In silicon nitride, a silicon atom with a dangling orbital can hold zero, one or two electrons. Take identical, independent centres in equilibrium, with one electron each on average. The fraction $f$ holding exactly one then obeys $1-f=af$, where $a=e^{-U/2kT}$ and $U$ is the energy needed to turn two singly occupied centres into one empty and one doubly occupied. The exact answer, $f=1/(1+a)$, lets Leila and Tomasz test three iterations at trial values of $U$. A and B rearrange the condition directly; C rearranges its square.

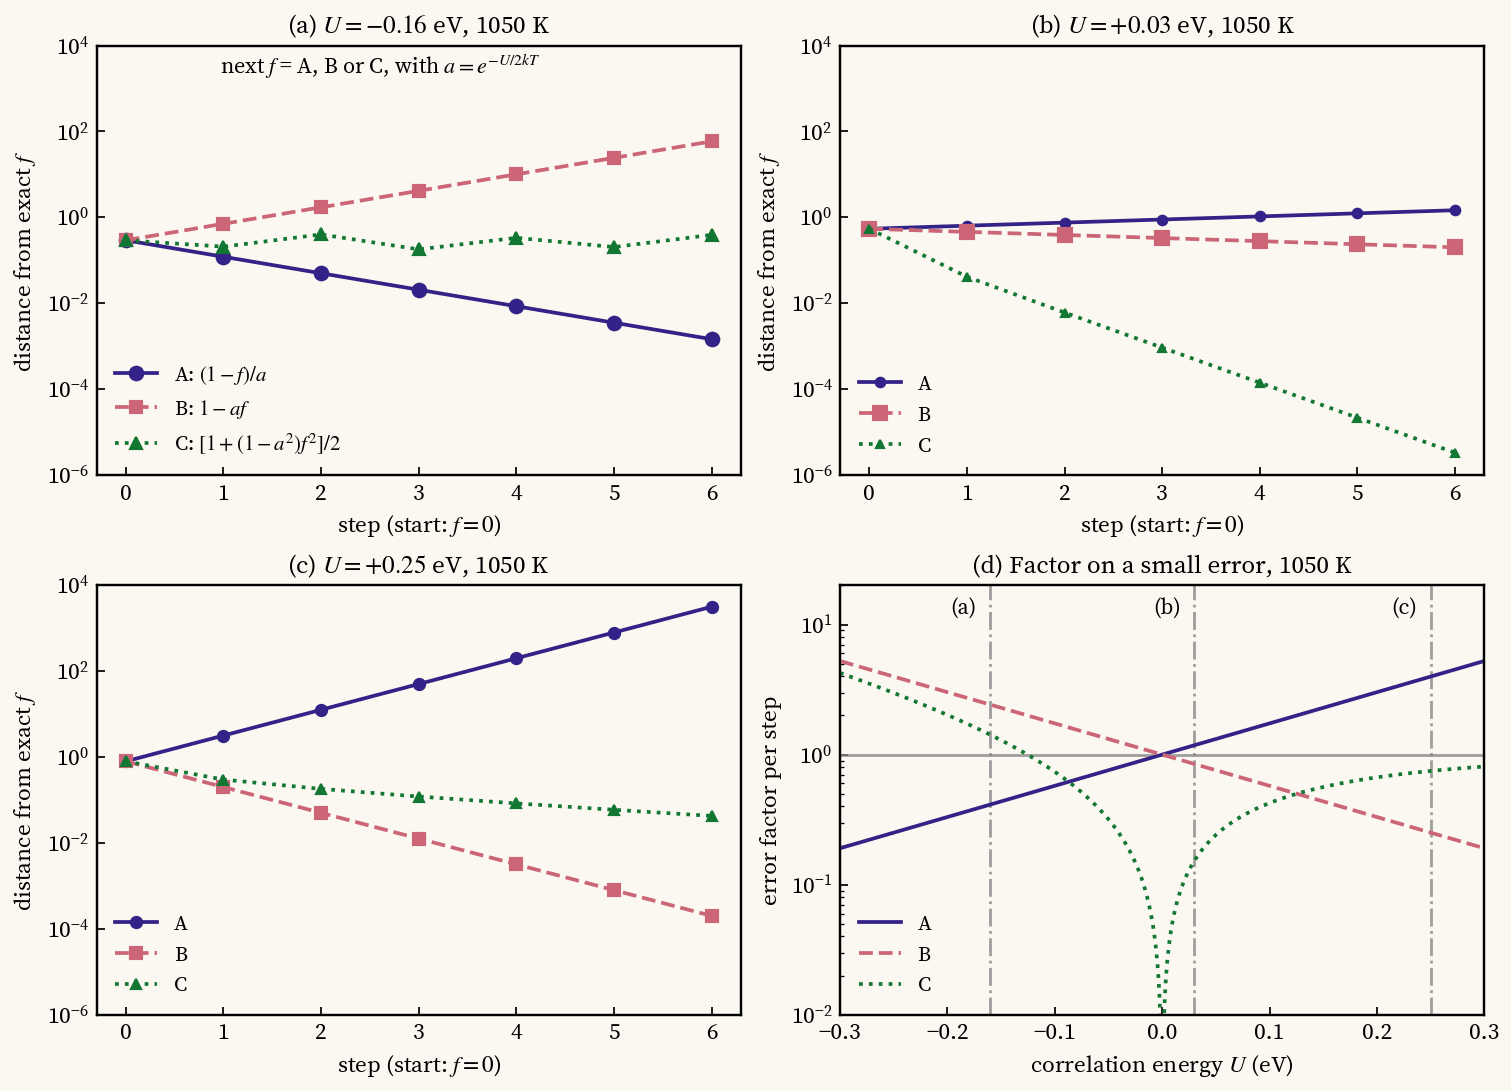

**Leila:** I'd use C everywhere. It wins (b) easily, and in (a) the green triangles are hovering near the answer. Give them more steps and they'll settle.

**Tomasz:** I think they never will.

**Leila:** Six steps can't tell you that.

**Tomasz:** Panel (d) can. Follow the vertical line marked (a) up to the dotted curve, and see which side of the grey horizontal line you're on.

**Leila:** Above it. So even a nearly correct $f$ gets pushed away. More steps won't help. Then A for negative $U$, and C for the rest?

**Tomasz:** Check line (c). C does converge there, but read off the two factors below the grey line.

**Leila:** About 0.75 for C and 0.25 for B. Since $0.75^5\approx0.24$, one step of B is worth about five of C, once the error is small.

**Tomasz:** So pick whichever curve is lowest. C's factor is $|1-a|$, which vanishes at $U=0$. B's is $a$, so B takes over where $a=1-a$, at $a=\tfrac12$.

**Leila:** And A's is $1/a$. On the left the handover needs $a-1=1/a$. That's the golden ratio, $a\approx1.62$!

**Tomasz:** Which is closer to 1, as a ratio, than $\tfrac12$ is. Look at the two crossings that bound C's territory: which lies nearer $U=0$?

**Leila:** The one with A. So C's territory reaches further on the positive side, and my "A for negative $U$" was too broad as well: just left of zero, C is still the fastest.